\section*{Fluctuation-controlled neutralization of acid by quencher}

\subsection*{Model and conventions}

We model the bake of an exposed, chemically amplified resist by two species, an acid and a base quencher, that diffuse and neutralize each other in pairs. The problems below find how much acid is left at time $t$ when the two start in equal mean amounts, first in $d$ dimensions and then in a thin film. The premises are these.

\begin{enumerate}
\item The medium is unbounded and has $d$ dimensions. The number densities $a(\mathbf{x},t)\ge 0$ of acid and $b(\mathbf{x},t)\ge 0$ of quencher obey
\begin{equation}\label{eq:rd}
\partial_t a = D\nabla^2 a - kab, \qquad \partial_t b = D\nabla^2 b - kab ,
\end{equation}
with the same constant diffusivity $D$ for both and a rate constant $k>0$ of dimension length$^d$/time. No acid is generated after $t=0$, and none is lost by another route.
\item At $t=0$ the molecules sit at points,
\begin{equation}\label{eq:init}
a(\mathbf{x},0)=\sum_i \delta(\mathbf{x}-\mathbf{x}_i), \qquad b(\mathbf{x},0)=\sum_j \delta(\mathbf{x}-\mathbf{y}_j).
\end{equation}
The two point sets are independent Poisson sets, each of mean density $n_0$. The counts in disjoint regions are therefore independent, and each count has mean and variance equal to $n_0$ times the volume of its region.
\item The evolution from this state follows \eqref{eq:rd} without further noise. Angle brackets denote the average over the initial positions.
\end{enumerate}

We define the diffusion length $\ell$, the diffusion volume $V$, and the mean number $N$ of acid molecules that start in one such volume:
\begin{equation}\label{eq:defs}
\ell=\sqrt{2Dt}, \qquad V=(4\pi Dt)^{d/2}, \qquad N=n_0V .
\end{equation}

\subsection*{Problem 1. The mean-field law}

Find the equation for the mean acid density $n(t)=\langle a\rangle$. Solve it under the mean-field replacement of $\langle ab\rangle$ by $n^2$.

\paragraph{Solution.}
The statistics are unchanged by a translation and by an exchange of the two species. Hence $\langle a\rangle=\langle b\rangle=n(t)$ is independent of position, and the Laplacian in \eqref{eq:rd} averages to zero:
\begin{equation}\label{eq:mean}
\frac{dn}{dt}=-k\langle ab\rangle \le 0 .
\end{equation}
With the replacement this becomes $d(1/n)/dt=k$, so that
\begin{equation}\label{eq:mf}
n_{\mathrm{mf}}(t)=\frac{n_0}{1+kn_0t}\simeq\frac{1}{kt}\qquad (kn_0t\gg1).
\end{equation}
This is also the solution of \eqref{eq:rd} for a uniform start, $a=b=n_0$. Its tail is independent of $n_0$ and $D$, and it vanishes as $k\to\infty$. The following problems treat \eqref{eq:mean} without the replacement.

\subsection*{Problem 2. A field that the reaction leaves unchanged}

Find the difference $\rho=a-b$ at time $t$ in terms of the initial positions. Evaluate the integrals of the powers of the kernel that appears.

\paragraph{Solution.}
Each neutralization removes one molecule of each kind, so the reaction terms cancel when the two equations \eqref{eq:rd} are subtracted:
\begin{equation}\label{eq:diff}
\partial_t\rho=D\nabla^2\rho .
\end{equation}
The equality of the diffusivities is what closes this equation for $\rho$. Its solution for the initial state \eqref{eq:init} is
\begin{equation}\label{eq:rho}
\rho(\mathbf{x},t)=\sum_i G(\mathbf{x}-\mathbf{x}_i,t)-\sum_j G(\mathbf{x}-\mathbf{y}_j,t),
\end{equation}
with the diffusion kernel
\begin{equation}\label{eq:G}
G(\mathbf{x},t)=\frac{1}{V}\exp\left(-\frac{|\mathbf{x}|^2}{4Dt}\right).
\end{equation}
The kernel is positive, has unit integral, and has variance $\ell^2$ along each axis. The field $\rho$ does not depend on $k$.

The power $G^m$ is a Gaussian with prefactor $V^{-m}$, and each of the $d$ coordinates contributes a factor $(4\pi Dt/m)^{1/2}$ to its integral. Thus
\begin{equation}\label{eq:Im}
I_m=\int G^m\,d^dx=m^{-d/2}\,V^{1-m}, \qquad I_2=(8\pi Dt)^{-d/2}.
\end{equation}

\subsection*{Problem 3. Size and range of the imbalance}

Find the variance of $\rho$ and its correlation between two points a distance $r$ apart.

\paragraph{Solution.}
Divide space into small cells of volume $dv$. The initial number of acid molecules in a cell minus the number of quencher molecules has mean zero. Its variance is $2n_0\,dv$, because the variances of the two independent counts add. By \eqref{eq:rho}, a cell at $\mathbf{x}'$ contributes this difference times $G(\mathbf{x}-\mathbf{x}',t)$ to $\rho(\mathbf{x},t)$. Different cells are independent, so $\langle\rho\rangle=0$ and
\begin{equation}
\langle\rho(\mathbf{x},t)\,\rho(\mathbf{x}+\mathbf{r},t)\rangle
=2n_0\int G(\mathbf{x}-\mathbf{x}',t)\,G(\mathbf{x}+\mathbf{r}-\mathbf{x}',t)\,d^dx' .
\end{equation}
The integral is the convolution of two kernels of age $t$, which is the kernel of age $2t$. The correlation is therefore
\begin{equation}\label{eq:var}
2n_0G(\mathbf{r},2t)=\sigma^2e^{-r^2/4\ell^2}, \qquad
\sigma^2=2n_0I_2=2n_0(8\pi Dt)^{-d/2}.
\end{equation}
The imbalance has the root-mean-square size $\sigma\propto t^{-d/4}$, and its correlation falls to $1/e$ at the distance $r=2\ell$.

\subsection*{Problem 4. The distribution of the imbalance}

Find the characteristic function $\chi(q)=\langle e^{iq\rho}\rangle$ at one point, and show that $\rho/\sigma$ becomes a standard Gaussian variable as $N\to\infty$.

\paragraph{Solution.}
A cell holds $\nu$ acid molecules, where $\nu$ is Poisson distributed with mean $\mu=n_0\,dv$. With $G$ the value of the kernel for that cell, they contribute to $\chi$ the factor
\begin{equation}
\sum_{\nu=0}^\infty e^{-\mu}\frac{\mu^\nu}{\nu!}\,e^{iq\nu G}=\exp\left[\mu\left(e^{iqG}-1\right)\right].
\end{equation}
The quencher in the cell contributes the complex conjugate. Multiplying over both species and all cells gives
\begin{equation}\label{eq:chi}
\chi(q)=\exp\left[-2n_0\int(1-\cos qG)\,d^dx\right].
\end{equation}
For real $y$ we have $y^2/2-y^4/24\le 1-\cos y\le y^2/2$. Inserted in \eqref{eq:chi}, the quadratic term gives $-\sigma^2q^2/2$ in the exponent and the quartic term gives $2n_0I_4q^4/24$. From \eqref{eq:Im} and \eqref{eq:var},
\begin{equation}
\frac{2n_0I_4}{\sigma^4}=\frac{2n_0\,2^{-d}V^{-3}}{4n_0^2\,2^{-d}V^{-2}}=\frac{1}{2N}.
\end{equation}
In the scaled variable $s=\sigma q$ the bounds read
\begin{equation}\label{eq:chibound}
-\frac{s^2}{2}\le\ln\chi(s/\sigma)\le-\frac{s^2}{2}+\frac{s^4}{48N}.
\end{equation}
At fixed $s$, therefore, $\chi\to e^{-s^2/2}$ as $N\to\infty$. This is the characteristic function of the standard Gaussian.

\subsection*{Problem 5. The mean acid surplus}

The local surplus of acid over quencher is $\max(\rho,0)$. Find its mean $f(t)$ for large $N$, and show that $f$ does not increase with time.

\paragraph{Solution.}
The distribution of $\rho$ is symmetric about zero, so $f=\langle|\rho|\rangle/2$. We average the identity $|\rho|=(2/\pi)\int_0^\infty(1-\cos q\rho)\,q^{-2}\,dq$ and obtain
\begin{equation}\label{eq:f}
f=\frac{\sigma}{\pi}\int_0^\infty\frac{1-\chi(s/\sigma)}{s^2}\,ds .
\end{equation}
By \eqref{eq:chi} and \eqref{eq:chibound}, $0\le1-\chi\le1-e^{-s^2/2}$, and the upper value is reached as $N\to\infty$. An integration by parts gives
\begin{equation}
\int_0^\infty\frac{1-e^{-s^2/2}}{s^2}\,ds=\int_0^\infty e^{-s^2/2}\,ds=\sqrt{\frac{\pi}{2}} .
\end{equation}
The Gaussian value of the surplus is thus
\begin{equation}\label{eq:fG}
f_G(t)=\frac{\sigma}{\sqrt{2\pi}}=\sqrt{\frac{n_0}{\pi}}\,(8\pi Dt)^{-d/4}=\frac{2^{-d/4}}{\sqrt{\pi}}\,\frac{\sqrt{N}}{V}.
\end{equation}
We have $f\le f_G$ at every time, and by dominated convergence $f/f_G\to1$ as $N\to\infty$. The last form in \eqref{eq:fG} explains the exponent: a volume $V$ starts with about $N$ molecules of each kind, and their difference, of order $\sqrt N$, is spread over $V$.

For $0<t_0<t$, equation \eqref{eq:diff} gives $\rho$ at time $t$ as the convolution of $\rho$ at time $t_0$ with a positive kernel. Hence
\begin{equation}
|\rho(\mathbf{x},t)|\le\int G(\mathbf{x}-\mathbf{x}',t-t_0)\,|\rho(\mathbf{x}',t_0)|\,d^dx' .
\end{equation}
The average of $|\rho|$ is independent of position and the kernel has unit integral, so averaging gives $f(t)\le f(t_0)$.

\subsection*{Problem 6. From the surplus to the acid density}

Prove that for every $k$ and every $t_0$ with $0<t_0<t$,
\begin{equation}\label{eq:bounds}
f(t)\le n(t)\le f(t_0)+\frac{1}{k(t-t_0)} .
\end{equation}
What follows for instantaneous neutralization?

\paragraph{Solution.}
Let $w=\min(a,b)$ be the density of the species that is locally in the minority. Then $a=\max(\rho,0)+w$, and
\begin{equation}\label{eq:split}
n=f+\langle w\rangle .
\end{equation}
Since $w\ge0$, the lower bound follows.

For the upper bound, write $ab=w(w+|\rho|)\ge w^2$ and use $\langle w^2\rangle\ge\langle w\rangle^2$. Equations \eqref{eq:mean} and \eqref{eq:split} then give
\begin{equation}\label{eq:ineq}
\frac{dn}{dt}\le-k\,(n-f)^2 .
\end{equation}
Set $u(t')=n(t')-f(t_0)$ for $t_0\le t'\le t$. If $u(t)\le0$, the upper bound holds at once. If $u(t)>0$, then $u$ is positive on the whole interval, because $n$ does not increase. Because $f$ does not increase either, $n(t')-f(t')\ge u(t')$, and \eqref{eq:ineq} becomes $du/dt'\le-ku^2$. This is $d(1/u)/dt'\ge k$, which integrates to $1/u(t)\ge k(t-t_0)$ and proves the bound.

Now let $k\to\infty$ at fixed $t$ and $t_0$, and afterwards let $t_0\to t$. The function $f$ is independent of $k$ and, by \eqref{eq:f}, continuous in $t$. The two bounds meet, so that $n=f$ and $\langle w\rangle=0$. With instantaneous neutralization, acid and quencher occupy separate regions, and the residual acid is the surplus of Problem 5.

\subsection*{Problem 7. The late-time law}

Find the late residual acid density for $d<4$, state the conditions under which it holds, and compare it with the mean-field decay.

\paragraph{Solution.}
Define the ratio of the Gaussian surplus to the mean-field tail $1/(kt)$:
\begin{equation}\label{eq:Lam}
\Lambda=kt\,f_G(t)=k\sqrt{\frac{n_0}{\pi}}\,(8\pi D)^{-d/4}\,t^{1-d/4}.
\end{equation}
In \eqref{eq:bounds} put $t_0=(1-\epsilon)t$ with $0<\epsilon<1$. Then $f(t_0)\le f_G(t_0)=(1-\epsilon)^{-d/4}f_G(t)$, and the remaining term is $f_G(t)/(\epsilon\Lambda)$. For $\Lambda>1$ we may choose $\epsilon=\Lambda^{-1/2}$, which gives
\begin{equation}\label{eq:B}
\frac{f}{f_G}\le\frac{n}{f_G}\le B, \qquad B=\left(1-\Lambda^{-1/2}\right)^{-d/4}+\Lambda^{-1/2}.
\end{equation}
The left side tends to one as $N\to\infty$, and the right side tends to one as $\Lambda\to\infty$. Under the three premises of the model we have therefore found
\begin{equation}\label{eq:result}
\boxed{\,n(t)\simeq\sqrt{\frac{n_0}{\pi}}\,(8\pi Dt)^{-d/4}\,}\qquad(N\gg1,\ \Lambda\gg1).
\end{equation}
The condition $\Lambda\gg1$ is the meaning of fast annihilation. For $d<4$ both $N$ and $\Lambda$ grow without limit, so \eqref{eq:result} is the late-time law for every $k>0$. The ratio $\Lambda$ passes through one at
\begin{equation}\label{eq:tx}
t_\times=\left[\frac{\pi^2(8\pi D)^d}{k^4n_0^2}\right]^{1/(4-d)} .
\end{equation}

The exponent $d/4$ is below one, so the decay is slower than the mean-field $1/t$, and $n/n_{\mathrm{mf}}\simeq\Lambda$ grows as $t^{1-d/4}$. The amplitude contains $\sqrt{n_0}$ and does not contain $k$. By \eqref{eq:split}, $\langle w\rangle/n\to0$: the species segregate at finite $k$ as well, and the decay is set by the diffusive smoothing of $\rho$.

For $d\ge4$, the choice $t_0=t/2$ in \eqref{eq:bounds} gives $n\le2^{d/4}f_G+2/(kt)$, which falls at least as fast as $1/t$. The slower decay is thus confined to dimensions below four.

\subsection*{Problem 8. Finite molecule numbers in two dimensions}

For $d=2$, reduce $f/f_G$ to a single integral that depends on $N$, and find its leading correction at large $N$.

\paragraph{Solution.}
In two dimensions $V=4\pi Dt$, and \eqref{eq:G} gives $2\pi r\,dr=-V\,dG/G$. Taking $y=qG$ as the variable in \eqref{eq:chi}, we get
\begin{equation}
\ln\chi(q)=-2N\,\mathrm{Cin}(q/V), \qquad \mathrm{Cin}(\xi)=\int_0^\xi\frac{1-\cos y}{y}\,dy .
\end{equation}
Here $\sigma=\sqrt N/V$, so $q/V=s/\sqrt N$. Subtracting \eqref{eq:f} from its Gaussian value gives the relative deficit
\begin{equation}\label{eq:deficit}
1-\frac{f}{f_G}=\sqrt{\frac{2}{\pi}}\int_0^\infty\frac{e^{-2N\,\mathrm{Cin}(s/\sqrt N)}-e^{-s^2/2}}{s^2}\,ds .
\end{equation}
Numerical integration gives 2.4\,\% at $N=1$ and 0.21\,\% at $N=10$.

The function $\mathrm{Cin}$ increases with its argument, so Laplace's method applies at large $N$. From $\mathrm{Cin}(\xi)=\xi^2/4-\xi^4/96+\dots$ the numerator in \eqref{eq:deficit} is $e^{-s^2/2}s^4/(48N)$ to leading order. With $\int_0^\infty s^2e^{-s^2/2}\,ds=\sqrt{\pi/2}$ we find
\begin{equation}\label{eq:corr}
f=f_G\left[1-\frac{1}{48N}+O(N^{-2})\right], \qquad f_G=\frac{n_0}{\sqrt{2\pi N}} .
\end{equation}

\subsection*{Problem 9. A thin film as a two-dimensional system}

A film occupies $0<z<h$, and neither species passes through its faces. Each species has the initial mean volume density $c_0$, and the rate constant in three dimensions is $k_3$. Find how far $\rho$ varies across the thickness when $\ell\ge h$, and write the late-time law for the mean volume density $c(t)$ of acid.

\paragraph{Solution.}
The kernel of the film is the product of the two-dimensional kernel \eqref{eq:G} and the kernel for zero flux at both faces,
\begin{equation}
g(z,z',t)=\frac1h\left[1+2\sum_{j=1}^\infty\cos\frac{j\pi z}{h}\cos\frac{j\pi z'}{h}\,e^{-j^2\pi^2Dt/h^2}\right].
\end{equation}
The cell argument of Problem 3 gives the variance of $\rho$ at height $z$ as $2c_0(8\pi Dt)^{-1}\int_0^h g^2\,dz'$. The cosines are orthogonal in $z'$, so different modes are uncorrelated and
\begin{equation}
\langle\rho^2\rangle=\frac{2c_0}{8\pi Dt\,h}\,[1+\eta(z)], \qquad
\eta(z)=2\sum_{j=1}^\infty\cos^2\frac{j\pi z}{h}\,e^{-j^2\pi^2\ell^2/h^2}.
\end{equation}
The first term is the variance of the thickness average of $\rho$. The quantity $\eta$ is the mean-square departure from that average, relative to this variance. Using $\cos^2\le1$ and $j^2\ge j$ and summing the geometric series,
\begin{equation}
\eta\le\frac{2}{e^{\pi^2\ell^2/h^2}-1} .
\end{equation}
The bound equals 0.0103\,\% at $\ell=h$ and falls as $\ell$ grows.

For $\ell>h$ we accordingly treat the film as two-dimensional, taking both densities as uniform across the thickness. The areal densities are $h$ times the volume densities, and they obey \eqref{eq:rd} with
\begin{equation}
n_0=c_0h, \qquad k=k_3/h, \qquad n=ch .
\end{equation}
Setting $d=2$ in \eqref{eq:result} and using $8\pi Dt=4\pi\ell^2$ gives
\begin{equation}\label{eq:film}
c(t)\simeq\frac{1}{2\pi\ell}\sqrt{\frac{c_0}{h}}, \qquad \frac{c}{c_0}\simeq\frac{1}{2\pi\ell\sqrt{c_0h}} .
\end{equation}
The parameters that control this law are
\begin{equation}\label{eq:filmpar}
N=2\pi c_0h\ell^2, \qquad \Lambda=\sqrt{\frac{t}{t_\times}}, \qquad t_\times=\frac{8\pi^2Dh}{k_3^2c_0} .
\end{equation}
The acid in the film decays as $t^{-1/2}$. An unbounded three-dimensional medium with the same $c_0$ and $D$ follows \eqref{eq:result} with $d=3$ and decays as $t^{-3/4}$. The ratio of the film law to the bulk law is $(2\sqrt\pi\,\ell/h)^{1/2}$.

\subsection*{Problem 10. Residual acid in an ultrathin resist}

Take a film of thickness $h$ = 5 nm. As assumed parameters of a model resist, use $c_0$ = 0.1 nm$^{-3}$, $D$ = 2 nm$^2$/s and $k_3$ = 50 nm$^3$/s.

(a) Find the residual acid fraction after bakes of 25 s, 100 s and 400 s for instantaneous neutralization. Bound it for the assumed $k_3$, and compare with the mean-field value.

(b) Find the diffusion length and the bake time at which instantaneous neutralization leaves the fraction $p$ = 0.01 of the acid.

\paragraph{Solution.}
All the numbers that follow belong to this model.

(a) The areal density is $n_0$ = 0.500 nm$^{-2}$. The diffusion length reaches the thickness at $t=h^2/(2D)$ = 6.25 s, and \eqref{eq:filmpar} gives $t_\times$ = 3.16 s. All three bakes are longer than both times, so $\ell>h$ and $\Lambda>1$. The table lists the fraction $f_G/n_0$ from \eqref{eq:film}, the upper bound $Bf_G/n_0$ from \eqref{eq:B}, and the mean-field fraction $1/(1+k_3c_0t)$ from \eqref{eq:mf}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (s) & $\ell$ (nm) & $N$ & $\Lambda$ & $f_G/n_0$ (\%) & $Bf_G/n_0$ (\%) & $n_{\mathrm{mf}}/n_0$ (\%)\\
\hline
25 & 10 & 314 & 2.81 & 2.25 & 4.88 & 0.794\\
100 & 20 & 1257 & 5.63 & 1.13 & 1.95 & 0.200\\
400 & 40 & 5027 & 11.3 & 0.563 & 0.839 & 0.0500\\
\hline
\end{tabular}
\end{center}

The relative correction $1/(48N)$ in \eqref{eq:corr} is 0.0066\,\% for the shortest bake and smaller for the other two. Up to this correction, the column $f_G/n_0$ is the residual fraction for instantaneous neutralization and the lower bound for the assumed $k_3$.

After 100 s the residual fraction for the assumed $k_3$ thus lies between 1.13\,\% and 1.95\,\%. The lower of these values is 5.64 times the mean-field one. The imbalance that carries this acid is correlated over $2\ell$ = 40 nm, and the film law exceeds the bulk law by a factor of 3.77. A bake four times as long halves $f_G$, whereas it divides the mean-field value by 3.99.

(b) Setting $c/c_0=p$ in \eqref{eq:film} gives
\begin{equation}
\ell_p=\frac{1}{2\pi p\sqrt{c_0h}}, \qquad t_p=\frac{\ell_p^2}{2D}=\frac{1}{8\pi^2Dc_0h\,p^2} .
\end{equation}
The values are $\ell_p$ = 22.5 nm, which exceeds $h$, and $t_p$ = 127 s. At this time $N=1/(2\pi p^2)$ = 1592. The mean-field law with the assumed $k_3$ would reach the same fraction at $(1/p-1)/(k_3c_0)$ = 19.8 s.

By the lower bound in \eqref{eq:bounds}, no finite rate constant reaches the fraction $p$ earlier than instantaneous neutralization does. A larger $D$ shortens $t_p$ but leaves $\ell_p$ unchanged. For instantaneous neutralization, with $\ell>h$ and $N\gg1$, equation \eqref{eq:film} shows that halving the residual fraction takes twice the diffusion length, and halving the thickness at fixed $c_0$ and $\ell$ raises the residual fraction by a factor of $\sqrt2$.

The upper bound $Bf_G/n_0$ closes in on the $t^{-1/2}$ line $f_G/n_0$ as the bake lengthens, while the mean-field fraction falls nearly as $1/t$ and drops ever further below both. The figure shows the three fractions against bake time for $h$ = 5 nm and the assumed $c_0$ = 0.1 nm$^{-3}$, $D$ = 2 nm$^2$/s and $k_3$ = 50 nm$^3$/s. Up to the small correction in \eqref{eq:corr}, the residual fraction for this $k_3$ lies between the two upper curves, so it reaches $p$ no earlier than $t_p$ = 127 s.

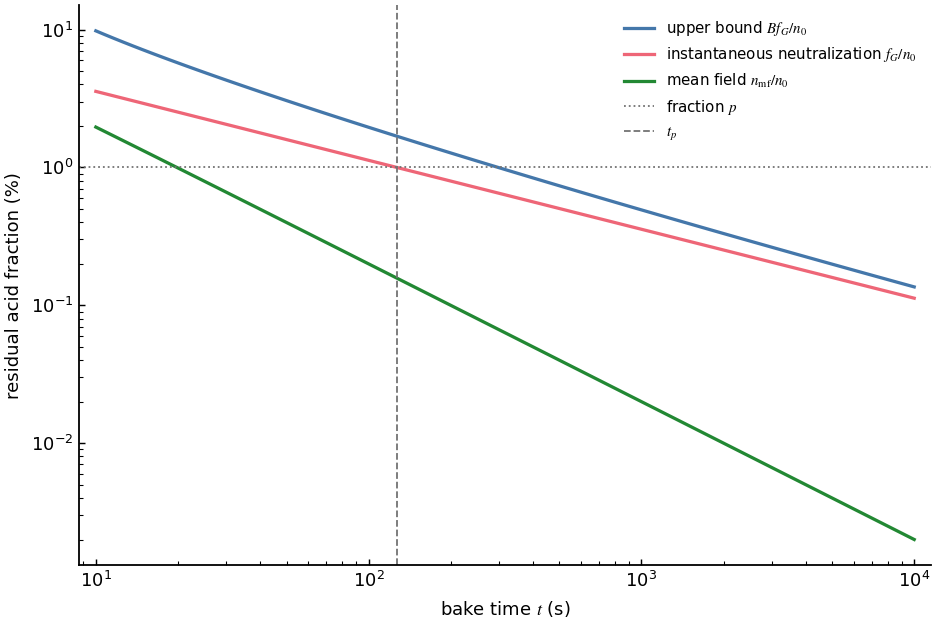

